Dear colleague,

The first calculation in this letter is **wrong**, and its lines carry a W to say so. It sets out to obtain, from your ethene, ethane and butane readings, the fraction of ethyl groups that leave triethylaluminium by β-elimination. I will show you the symptom that gives it away, find the faulty line, mend the derivation, and work out the size of the error for a model cell at low pressure.

### Premises and notation

The wrong calculation and the mended one use the same chemistry. An ethyl group leaves aluminium either by β-elimination, which gives ethene and leaves a hydrogen atom on the metal, or by homolysis, which gives a free ethyl radical:

$$\mathrm{Al{-}C_2H_5 \;\to\; Al{-}H + C_2H_4}, \tag{1}$$

$$\mathrm{Al{-}C_2H_5 \;\to\; Al^{\bullet} + C_2H_5^{\bullet}}. \tag{2}$$

Here Al stands for an aluminium centre together with whatever other ligands it carries. A radical ends by meeting a second radical, and the pair either combines to butane or disproportionates to ethene and ethane:

$$\mathrm{2\,C_2H_5^{\bullet} \;\to\; C_4H_{10}}, \tag{3}$$

$$\mathrm{2\,C_2H_5^{\bullet} \;\to\; C_2H_4 + C_2H_6}. \tag{4}$$

I take three further premises.

- The radicals and the three hydrocarbons have no source or sink besides reactions (1) to (4). In particular, a radical takes no hydrogen from a carrier gas, the precursor or the wall, and the hydrogen left on aluminium turns neither an ethyl group nor ethene into ethane.
- No radicals or hydrocarbons are present at the start, and no radicals remain when you analyse the gas.
- Your analysis accounts for all the ethene, ethane and butane formed.

Let $E$, $A$ and $B$ be the moles of ethene, ethane and butane. Let $x$, $y$, $u$ and $d$ be the extents, in moles, of reactions (1), (2), (3) and (4) as written. The amount of ethyl groups released is $N=x+y$, taken to be positive, and the fraction we want is

$$f=\frac{x}{N}. \tag{5}$$

Groups still bound to aluminium enter neither the numerator nor the denominator.

### The wrong attempt

Ethane comes from disproportionation and from nothing else, so it measures that reaction:

$$d=A. \tag{W1}$$

Each disproportionation also makes one ethene. The ethene that remains after this share is subtracted comes from β-elimination:

$$x=E-A. \tag{W2}$$

Every hydrocarbon molecule collected stands for an ethyl group that has left the metal, so the amount released is the total amount of hydrocarbon:

$$N_{\mathrm w}=E+A+B. \tag{W3}$$

Division gives the wrong answer,

$$f_{\mathrm w}=\frac{E-A}{E+A+B}\qquad\text{(wrong)}. \tag{W4}$$

This expression passes several checks. Without homolysis, $A=B=0$ and it gives 1. Without elimination, $E=A$ and it gives 0. It lies between these limits for any mixture the scheme can produce, and it is unchanged when all three readings are multiplied by the same factor. None of these checks can therefore expose the mistake.

### The symptom

By definition (5), $f$ is settled when the groups leave the metal. What the radicals do afterwards cannot change it. Take four ethyl groups, and let two leave by elimination and two by homolysis, so that $f=1/2$. The two radicals can end in either of two ways, and I count the molecules for each:

| Fate of the radical pair | Ethene | Ethane | Butane | Result of (W4) |
|---|---|---|---|---|
| Disproportionation | 3 | 1 | 0 | $1/2$ |
| Combination | 2 | 0 | 1 | $2/3$ |

The same four bond-breaking events yield two different answers. **The supposed elimination fraction depends on how the radicals end**, and that is the symptom.

You can see the same defect in a single set of readings by balancing the atoms. The released groups, each $\mathrm{C_2H_5}$, supply $2N_{\mathrm w}$ moles of carbon according to the wrong attempt. The products hold $2(E+A+2B)$, which leaves a surplus of

$$2(E+A+2B)-2N_{\mathrm w}=2B. \tag{6}$$

The groups likewise supply $5N_{\mathrm w}$ moles of hydrogen. The hydrocarbons hold $4\cdot E+6\cdot A+10\cdot B$, and elimination has handed a further $E-A$ to the metal. The surplus is

$$(4\cdot E+6\cdot A+10\cdot B)+(E-A)-5N_{\mathrm w}=5B. \tag{7}$$

Whenever butane forms, the products contain more atoms than the wrong attempt has released.

### The faulty line

The surpluses (6) and (7) amount to two carbon atoms and five hydrogen atoms for each butane molecule. That is one whole ethyl group per butane, missing from the count.

Lines (W1) and (W2) are sound: in both rows of the table, ethene minus ethane gives the two eliminations that took place. The fault is in **(W3), which counts butane as one ethyl group instead of two**. Elimination turns one group into one molecule, and disproportionation turns two groups into two molecules, so for these routes a count of molecules is also a count of groups. Combination turns two groups into one molecule. The sum $E+A+B$ is the correct amount of hydrocarbon, but it falls short of the amount of released groups by one for every combination.

This also explains why the limiting checks were passed. Without homolysis there is no butane to miscount. Without elimination the numerator vanishes, and the size of the denominator does not matter.

### The mended derivation

I now write one balance for each species, reading the coefficients from reactions (1) to (4):

$$E=x+d,\qquad A=d,\qquad B=u,\qquad 0=y-2u-2d. \tag{8}$$

The last equation is the balance of the radicals, which the wrong attempt never wrote down. Homolysis makes one radical, each termination removes two, and none is left at the end. These four linear equations have the unique solution

$$d=A,\qquad u=B,\qquad x=E-A,\qquad y=2(A+B). \tag{9}$$

The amount of ethyl groups released is then

$$N=x+y=(E-A)+2(A+B)=E+A+2B, \tag{10}$$

and the fraction lost by β-elimination is

$$\boxed{\,f=\frac{E-A}{E+A+2B}\,}. \tag{11}$$

Both rows of the four-group example now give $1/2$. The carbon in the products, $2(E+A+2B)$, equals $2N$. The hydrogen, $5(E+A+2B)$ with the share handed to the metal included, equals $5N$. Both surpluses have gone.

No rate law entered the derivation, so (11) holds under the stated premises for any degree of conversion. If the branching changes during a run, or differs between the first, second and third ethyl group of a molecule, (11) is the fraction taken over all groups released. Since $x$ cannot be negative, the scheme also requires $E\ge A$. A true excess of ethane over ethene would show you that one of the premises has been broken.

### The size of the error

The two formulas share their numerator, and $N=N_{\mathrm w}+B$. Hence

$$f_{\mathrm w}=f\left(1+\frac{B}{E+A+B}\right), \tag{12}$$

so the wrong value is too high whenever elimination and combination both occur.

To express the error through the chemistry, let $r$ be the radical concentration, and let reactions (3) and (4) proceed at rates $k_c r^2$ and $k_d r^2$, counted as events per unit volume and time. I take the ratio $\Delta=k_d/k_c$ to be constant throughout the cell and the run. Both rates contain the same $r^2$, so $A=\Delta B$ whatever the history of the radical concentration. With $x=fN$ and $y=(1-f)N$, equations (9) give

$$B=\frac{(1-f)N}{2(1+\Delta)},\qquad A=\Delta B,\qquad E=fN+A. \tag{13}$$

Write $a=1+2\Delta$ for short. Then $N_{\mathrm w}=N-B=N(a+f)/(a+1)$, and

$$f_{\mathrm w}=\frac{(a+1)f}{a+f},\qquad f_{\mathrm w}-f=\frac{f(1-f)}{a+f}. \tag{14}$$

The symptom is now explicit, because $f_{\mathrm w}$ depends on the termination ratio through $a$. The relative error is $(1-f)/(a+f)$. It approaches $1/a$ as $f$ tends to zero and falls steadily to zero at $f=1$.

The derivative of the absolute error with respect to $f$ is $(a-2af-f^2)/(a+f)^2$. Its numerator decreases from $a$ at $f=0$ to $-(a+1)$ at $f=1$, so the error has a single maximum, with position and height

$$f_*=\sqrt{a(a+1)}-a,\qquad (f_{\mathrm w}-f)_{\max}=\left(\sqrt{a+1}-\sqrt a\right)^2. \tag{15}$$

This height decreases as $a$ grows. Since $a\ge1$, the error cannot exceed $3-2\sqrt2$, or 0.172, for any termination ratio.

### Triethylaluminium at low pressure

Take a closed cell of volume 0.01 m³ at 600 K, filled with triethylaluminium to 50 Pa. I treat the precursor as a monomer and all gases as ideal, so the charge is $n_0=p_0V/RT$, with $p_0$ the filling pressure, $V$ the volume, $T$ the temperature and $R$ the gas constant. This gives 1.00 × 10⁻⁴ mol. In the model all three ethyl groups of every molecule are released, so $N=3n_0$.

I assume an elimination fraction $f$ of 0.4 and a termination ratio $\Delta$ of 0.125. These are model parameters, and the numbers that follow belong to the model and are no measured properties of triethylaluminium. Equations (13) give the readings you would obtain:

| Product | Moles per mole of precursor | Partial pressure (Pa) |
|---|---|---|
| Ethene | 1.30 | 65.0 |
| Ethane | 0.10 | 5.0 |
| Butane | 0.80 | 40.0 |

At a common volume and temperature the partial pressures are proportional to the amounts, so you may insert either column. The mended formula (11) returns 0.400, the value put in. The wrong formula (W4) returns 0.545. It is too high by 0.145, which is 36.4 % of the true value.

The wrong count also finds 2.20 ethyl groups released per aluminium atom instead of 3. If you assigned the shortfall to the deposit, you would infer 1.60 carbon atoms retained per aluminium atom, although the deposit in this model contains no carbon.

With the same termination ratio and other values of the true fraction, (14) gives:

| True $f$ | Wrong $f_{\mathrm w}$ | Absolute error | Relative error (%) |
|---|---|---|---|
| 0.1 | 0.167 | 0.067 | 66.7 |
| 0.3 | 0.435 | 0.135 | 45.2 |
| 0.5 | 0.643 | 0.143 | 28.6 |
| 0.7 | 0.808 | 0.108 | 15.4 |
| 0.9 | 0.942 | 0.042 | 4.7 |

By (15), the largest absolute error is 0.146, reached at a true fraction of 0.427.

Equation (14) gives the error for every true fraction, and I plot it for the model's $\Delta$ of 0.125 and for $\Delta=0$, 1 and 5. Each curve vanishes at $f=0$ and $f=1$, which is why the limiting checks were passed, and has a single maximum in between. The maximum reaches the bound of 0.172 only when all the radicals combine, and it sinks as disproportionation takes over and less butane is left to miscount.

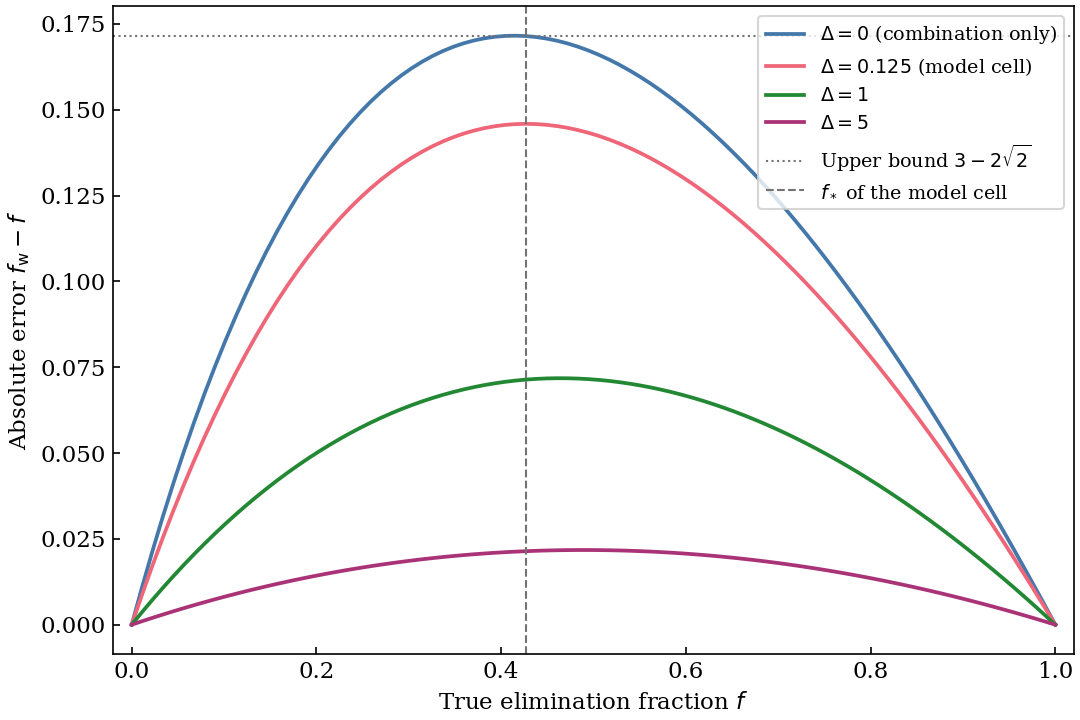

To compare the error with the scatter of your analysis, assume that each of the three readings has an independent relative standard deviation $s$ of 2 %. The derivatives of (11) with respect to $E$, $A$ and $B$ are $(1-f)/N$, $-(1+f)/N$ and $-2f/N$. To first order in $s$, the standard deviation of $f$ is therefore

$$\sigma_f=\frac{s}{N}\sqrt{(1-f)^2E^2+(1+f)^2A^2+4f^2B^2}. \tag{16}$$

For the model cell this is 0.0068, and the miscount shifts the result by 21 such standard deviations. The shift (14) is the same in every repetition of the run, so averaging does not reduce it. It contains no $N$ either, so lowering the filling pressure at fixed $f$ and $\Delta$ leaves it unchanged.

The error also passes into rate constants. Suppose that each bound ethyl group leaves by two competing first-order steps, with constants $k_\beta$ for elimination and $k_h$ for homolysis, the same for all three groups. Then $f=k_\beta/(k_\beta+k_h)$, so that $k_\beta/k_h=f/(1-f)$. From (14), the wrong fraction gives instead

$$\frac{f_{\mathrm w}}{1-f_{\mathrm w}}=\frac{a+1}{a}\,\frac{k_\beta}{k_h}. \tag{17}$$

In the model cell the factor $(a+1)/a$ is 1.80. The true ratio of 0.667 becomes 1.20, so you would name elimination as the faster channel when homolysis is the faster one.

If you have already reduced a run with (W4), you can repair the result from the ethane-to-butane ratio of that run. Solving (14) for $f$ gives

$$f=\frac{a\,f_{\mathrm w}}{a+1-f_{\mathrm w}},\qquad a=1+2\left(\frac{A}{B}\right), \tag{18}$$

which takes the model's wrong value of 0.545 back to 0.400. For a run without butane, (W4) and (11) coincide and your value stands.